# Reading a series resistance from two currents

The source and drain regions of a transistor have a resistance of their own, in series with the channel. It can be estimated from transfer curves, that is, from drain current against gate voltage.

The three curves below come from a model of a silicon-like MOSFET with a gate 0.5 µm wide and only 20 mV between drain and source. Short-channel effects are left out. The channel is identical in all three cases, and only the series resistance differs. How large is it in device B?

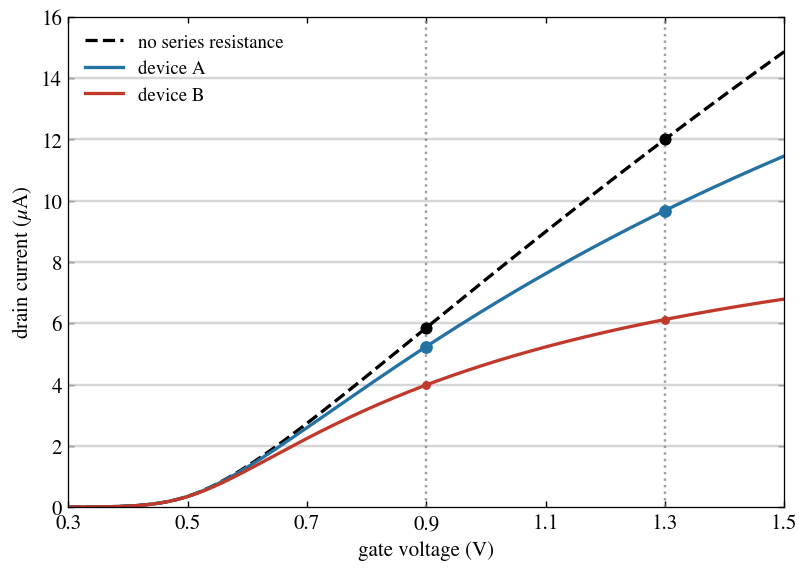

**Reading.** Go to the dotted line at 1.3 V. The black marker sits on the 12 µA gridline, and the red one is slightly above 6 µA, at about 6.1 µA. Allow ±0.1 µA for each.

**From current to resistance.** At such a small drain voltage, the device acts as a resistor whose value is set by the gate. The dashed curve gives the channel alone:

$$R_\text{ch}=\frac{20\ \text{mV}}{12.0\ \mu\text{A}}=1.67\ \text{k}\Omega$$

The red curve gives the channel plus the series part:

$$R_\text{total}=\frac{20\ \text{mV}}{6.1\ \mu\text{A}}=3.28\ \text{k}\Omega$$

The difference is the series resistance, $R_s = 1.61\ \text{k}\Omega$.

**Uncertainty.** A reading error $\delta I$ changes a resistance $R$ by $R\,\delta I/I$. That is 0.05 kΩ for the red point and 0.01 kΩ for the black one, so

$$R_s = 1.61 \pm 0.06\ \text{k}\Omega .$$

Multiplied by the gate width, this is about 0.81 ± 0.03 kΩ µm, the form in which devices of different width can be compared.

**A second reading as a test.** Now take the red and black markers at 0.9 V, divide 20 mV by each current, and subtract. The uncertainty is larger here, about 0.14 kΩ, because the same 0.1 µA is a bigger share of a smaller current. Within that margin, your result should match the first.

This agreement carries information. Suppose device B had no series resistance but a mobility lower by the same factor at every gate voltage. Its extra resistance would then be a fixed fraction of $R_\text{ch}$, and 1.6 kΩ at 1.3 V would become more than 3 kΩ at 0.9 V. Your second reading rules that out.

**What else adds a constant?** One other mechanism passes the test. Mobility usually falls as the gate pulls carriers harder against the insulator. In this model it is divided by $1+\theta u$, where $u$ is the channel charge per area divided by the insulator capacitance per area, and $\theta$ measures the strength of the effect. Since the channel resistance varies inversely with both charge and mobility,

$$R_\text{ch}\propto\frac{1+\theta u}{u}=\frac{1}{u}+\theta .$$

The attenuation term is a constant, just like a series resistor. For this channel, each 1 V⁻¹ of $\theta$ contributes 1.0 kΩ. Raising $\theta$ from the model's 0.2 V⁻¹ to about 1.8 V⁻¹, with no series resistance at all, would therefore reproduce the red curve at every gate voltage.

The 1.6 kΩ can be assigned to the source and drain here because the channel is known to be the same. With an unknown channel, a second gate length would separate the two causes: the attenuation term shrinks in proportion to the channel length, while the resistance of the source and drain stays.

**Your turn.** Repeat the estimate for device A at 1.3 V. You should find about a quarter of device B's series resistance. The absolute uncertainty is smaller than for B, but the relative one is larger, since you are now subtracting two resistances that lie closer together.

Timing: the calculation behind this took 0.07 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
